# Nitrogen between oxidising wafers: the flow that equimolar diffusion leaves out

Two silicon wafers face each other across a narrow gap in an oxidation furnace. Oxygen enters at the rim and is consumed on both faces, while nitrogen enters but does not react. The task is to find the steady nitrogen mole fraction between the wafers, and with it the loss of oxygen from rim to centre.

## Model and conventions

The wafers have radius $R$ and gap $s$, and $r$ is the distance from their common axis. The premises are:

- The gas is an ideal binary mixture of O2 (mole fraction $x$) and N2 (mole fraction $y=1-x$).
- Temperature and pressure are uniform, so the total density $c=P/(k_BT)$ is uniform. The binary diffusion coefficient $D$ is constant.
- Each of the two facing surfaces consumes O2 at the same uniform flux $J$.
- The composition is uniform across the gap and depends on $r$ alone. At the rim it equals that of the furnace gas, $y(R)=y_R$.
- The state is steady, and nitrogen neither reacts nor enters the wafers.

Here $c$ counts molecules per volume and $J$ counts molecules per area and time. Dividing both by Avogadro's number gives the molar density and the molar flux, and leaves $J/c$ unchanged.

Radial fluxes $N_{\mathrm{O}}$ and $N_{\mathrm{N}}$ are averages over the gap, relative to the fixed wafers, and are positive outward. One combination of parameters recurs:

$$
\Lambda=\frac{JR^2}{2scD}.
$$

The furnace gas is 99 percent O2 and 1 percent N2 at 1050 °C, that is 1323.15 K, and at a pressure of 10⁵ Pa. The wafers have a radius of 150 mm and a gap of 5 mm. Two parameters of the model are assumed: a diffusion coefficient $D$ of 2.5 cm²/s and an oxygen flux $J$ of 10¹⁴ molecules per cm² and second on each face. They give $\Lambda=$ 0.00164.

## A wrong attempt

**This section is wrong. It contains one faulty line, and its result must not be used.**

*Step 1.* The oxygen that crosses the cylinder of radius $r$ feeds both wafer areas inside it:

$$
-2\pi rs\,N_{\mathrm{O}}=2\pi r^2J,
\qquad N_{\mathrm{O}}=-\frac{Jr}{s}.
$$

*Step 2.* The pressure is uniform, so each oxygen molecule that moves inward is replaced by a nitrogen molecule that moves outward:

$$
N_{\mathrm{N}}=-N_{\mathrm{O}}.
$$

*Step 3.* The total flux is then zero, and Fick's law alone gives the oxygen flux:

$$
-cD\frac{dx}{dr}=-\frac{Jr}{s}.
$$

*Step 4.* Integration from $r$ to the rim gives

$$
x(r)=x(R)-\frac{J(R^2-r^2)}{2scD},
\qquad
y_{\text{wrong}}(r)=y_R+\frac{J(R^2-r^2)}{2scD}.
$$

At the centre the nitrogen fraction comes out as $y_R+\Lambda$, which is 1.1644 percent in the model. The attempt concludes that oxygen falls by 0.164 percentage points between rim and centre.

## The symptom

Feed the wrong formula with pure oxygen, $y_R=0$. It returns

$$
y_{\text{wrong}}(0)=\Lambda .
$$

With the same model parameters, this is a nitrogen content of 0.164 percent at the centre of a gas that contains no nitrogen. For $\Lambda>1$ the formula even gives a negative oxygen fraction at the centre.

A nitrogen balance shows the same failure when nitrogen is present. The wrong profile has the outward nitrogen flux

$$
-cD\frac{dy_{\text{wrong}}}{dr}=\frac{Jr}{s}.
$$

Multiplied by the rim area $2\pi Rs$, this becomes $2\pi R^2J$, or 1.41 × 10¹⁷ nitrogen molecules per second in the model. They leave the gap without pause, and none enter. A steady state would need a source of nitrogen on the wafers, as strong as the sink of oxygen. There is no such source.

## The faulty line

The faulty line is Step 2, $N_{\mathrm{N}}=-N_{\mathrm{O}}$. It describes equimolar counterdiffusion, in which every molecule removed at a surface is replaced by one molecule released there. The reaction on the wafers is

$$
\mathrm{Si}+\mathrm{O_2}\rightarrow\mathrm{SiO_2}.
$$

Its product is a solid, so the surface returns no gas.

The line is tempting because a similar statement is true. Since $x+y=1$, the gradients of $x$ and $y$ are opposite, and therefore the two *diffusive* fluxes cancel:

$$
-cD\frac{dx}{dr}-cD\frac{dy}{dr}=0.
$$

Diffusive fluxes are measured relative to the molar-average motion of the gas. The fluxes $N_{\mathrm{O}}$ and $N_{\mathrm{N}}$ are measured relative to the wafers. They add up to the bulk flux $N=N_{\mathrm{O}}+N_{\mathrm{N}}$, and the cancellation above says nothing about $N$.

The bulk flux follows from counting all molecules. In a steady state at fixed $c$, whatever the two faces remove must be supplied through the rim:

$$
\frac{1}{r}\frac{d(rN)}{dr}=-\frac{2J}{s}.
$$

With $J>0$, the choice $N=0$ violates this balance. The inward motion that satisfies it is the Stefan flow.

## The mended derivation

**Nitrogen flux.** Nitrogen has no source and no sink in the gap. Its steady balance is

$$
\frac{1}{r}\frac{d(rN_{\mathrm{N}})}{dr}=0,
$$

so $rN_{\mathrm{N}}$ is a constant. The flux is finite on the axis, which makes the constant zero. Hence $N_{\mathrm{N}}=0$ at every radius: nitrogen is stagnant.

**Bulk flux.** Step 1 of the attempt was a correct count of oxygen and can be kept. With stagnant nitrogen, the bulk flux equals the oxygen flux:

$$
N=N_{\mathrm{O}}=-\frac{Jr}{s}.
$$

**Nitrogen transport.** The flux of nitrogen relative to the wafers is the sum of its diffusive part and the part carried by the bulk flow:

$$
N_{\mathrm{N}}=-cD\frac{dy}{dr}+yN .
$$

Setting it to zero and inserting $N$ gives

$$
\frac{dy}{dr}=-\frac{Jr}{scD}\,y .
$$

The Stefan flow sweeps nitrogen inward, and diffusion returns it outward at the same rate. The gradient that balances the two is proportional to the nitrogen present.

**Integration.** Separate the variables and integrate from $r$ to $R$:

$$
\ln\frac{y(r)}{y_R}=\frac{J}{scD}\int_r^R r'\,dr'
=\frac{J(R^2-r^2)}{2scD}.
$$

The result is

$$
\boxed{\,y(r)=y_R\exp\!\left[\frac{J(R^2-r^2)}{2scD}\right]\,}
$$

and at the centre $y(0)=y_Re^{\Lambda}$. The factor 2 in the denominator comes from the integral of $r'$. The two consuming faces are already counted in $N_{\mathrm{O}}$.

**Check with pure oxygen.** For $y_R=0$ the result is $y=0$ at every radius. Pure oxygen at uniform pressure shows no diffusive depletion, whatever the values of $J$, $s$ and $D$. The bulk flow supplies the wafers alone.

**Oxygen flux.** With $x=1-y$ and the nitrogen equation in the form $cD\,dy/dr=yN$, the oxygen flux is

$$
-cD\frac{dx}{dr}+xN=cD\frac{dy}{dr}+(1-y)N=yN+(1-y)N=N .
$$

This is the oxygen flux demanded by Step 1.

## How much of the oxygen is carried by diffusion

The last line also splits the oxygen flux into two parts. Diffusion carries the fraction $y$, and the bulk flow carries the fraction $x$. At the rim of the model wafers, diffusion therefore carries 1 percent of the oxygen and the Stefan flow carries 99 percent.

The speed of this flow at the rim is $JR/(sc)$, or 0.00548 mm/s. The corresponding Péclet number is

$$
\frac{JR}{sc}\,\frac{R}{D}=2\Lambda ,
$$

which is 0.00329 here. A small value of this number does not justify dropping the bulk flow from the oxygen flux. By the boxed result, it means that $y$ changes by a small fraction of itself. At the rim, the split between diffusion and flow is set by $y_R$ and not by $\Lambda$.

The wrong attempt asks diffusion to carry all the oxygen, when its true share is $y$. It therefore overstates the local gradient by the factor

$$
\frac{|dy_{\text{wrong}}/dr|}{|dy/dr|}=\frac{1}{y(r)} .
$$

## The size of the error

The two formulas give these nitrogen fractions across the model wafer:

| $r/R$ | wrong, percent N2 | mended, percent N2 |
|---|---|---|
| 0 | 1.1644 | 1.0016 |
| 1/2 | 1.1233 | 1.0012 |
| 3/4 | 1.0719 | 1.0007 |
| 1 | 1.0000 | 1.0000 |

The loss of oxygen from rim to centre is $\Lambda$ in the wrong attempt and $y_R(e^{\Lambda}-1)$ in the mended one. In percentage points these are 0.164 and 0.00165. Their ratio is

$$
\frac{\Lambda}{y_R\,(e^{\Lambda}-1)},
$$

so the slip overstates the loss by a factor of 99.9. The nitrogen fraction at the centre is overstated by 16.2 percent of its mended value.

For $\Lambda\to0$ the ratio tends to $1/y_R$. The overstatement thus grows as the furnace gas becomes purer, and it disappears in this limit when $y_R$ approaches 1, that is, for a trace of oxygen in nitrogen.

The mended loss of oxygen falls in proportion to $y_R$ as the furnace gas becomes purer, while the wrong loss stays level, and the two meet only where the gas is almost all nitrogen. Both losses, from rim to centre, are plotted against the nitrogen fraction $y_R$ of the furnace gas, with $\Lambda$ held at 0.00164. The vertical line marks the furnace gas of the model, with 1 percent N2.

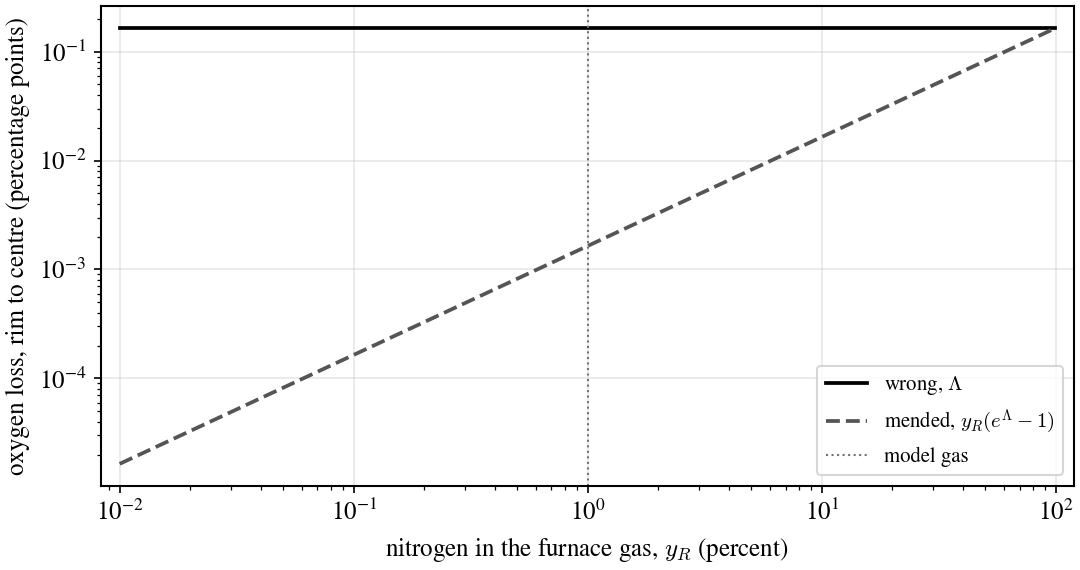

The mean over the wafer area follows with $u=r^2/R^2$, because equal steps in $u$ cover equal areas:

$$
\bar y=\int_0^1 y_Re^{\Lambda(1-u)}\,du=y_R\,\frac{e^{\Lambda}-1}{\Lambda}.
$$

The model gives 1.0008 percent. The wrong profile has the mean $y_R+\Lambda/2$, or 1.0822 percent.

## What the slip does to a gap specification

Suppose that the oxygen fraction at the centre may lie at most $\delta$ below its rim value, with $\delta$ set to 0.1 percentage points. The wrong formula requires $\Lambda\le\delta$, hence

$$
s\ge\frac{JR^2}{2cD\,\delta}.
$$

The mended formula requires $y_R(e^{\Lambda}-1)\le\delta$, hence

$$
s\ge\frac{JR^2}{2cD\,\ln(1+\delta/y_R)}.
$$

The minimum gaps are 8.22 mm and 0.0863 mm. The wrong formula rejects the gap of 5 mm, and the mended one accepts it. An engineer who trusted the first would widen the wafer pitch, and lose furnace capacity, to cure a depletion that the model does not contain.

## The largest flux the gap can supply

The oxygen fraction is lowest at the centre, and it cannot be negative. The mended result therefore requires $y_Re^{\Lambda}\le1$, which limits the uniform flux to

$$
J_{\max}=\frac{2scD}{R^2}\ln\frac{1}{y_R}.
$$

The wrong formula requires $y_R+\Lambda\le1$ and gives

$$
J_{\max,\text{wrong}}=\frac{2scD}{R^2}(1-y_R).
$$

For the model these limits are 2.80 × 10¹⁷ and 6.02 × 10¹⁶ molecules per cm² and second. As $y_R\to0$, the first grows without bound and the second stays finite. This is the pure-oxygen symptom again: without an inert gas to accumulate, the model has no diffusive limit.

## One formula that contains both cases

Let a surface return $\nu$ molecules of the second gas for each O2 molecule consumed, and let that gas be the same species as the one in the furnace mixture. The bulk flux becomes

$$
N=-(1-\nu)\frac{Jr}{s},
$$

and the oxygen equation $-cD\,dx/dr+xN=-Jr/s$ becomes

$$
\frac{dx}{dr}=\frac{Jr}{scD}\,\bigl[1-(1-\nu)x\bigr].
$$

The bracket is 1 for $\nu=1$, which is the equation of the wrong attempt. It is $1-x=y$ for $\nu=0$, which is the mended equation. For $\nu\neq1$ the solution at the centre is

$$
x(0)=\frac{1-\bigl[1-(1-\nu)x(R)\bigr]e^{(1-\nu)\Lambda}}{1-\nu}.
$$

It tends to $x(R)-\Lambda$ as $\nu\to1$ and equals $1-y_Re^{\Lambda}$ at $\nu=0$. The whole error thus lies in one number: the attempt used $\nu=1$ for a reaction that has $\nu=0$.

Before writing Fick's law for a reacting surface, count the gas molecules on both sides of the reaction equation. In this model that count fixes the ratio $N/N_{\mathrm{O}}=1-\nu$, and diffusion carries the fraction $1-(1-\nu)x$ of the oxygen flux.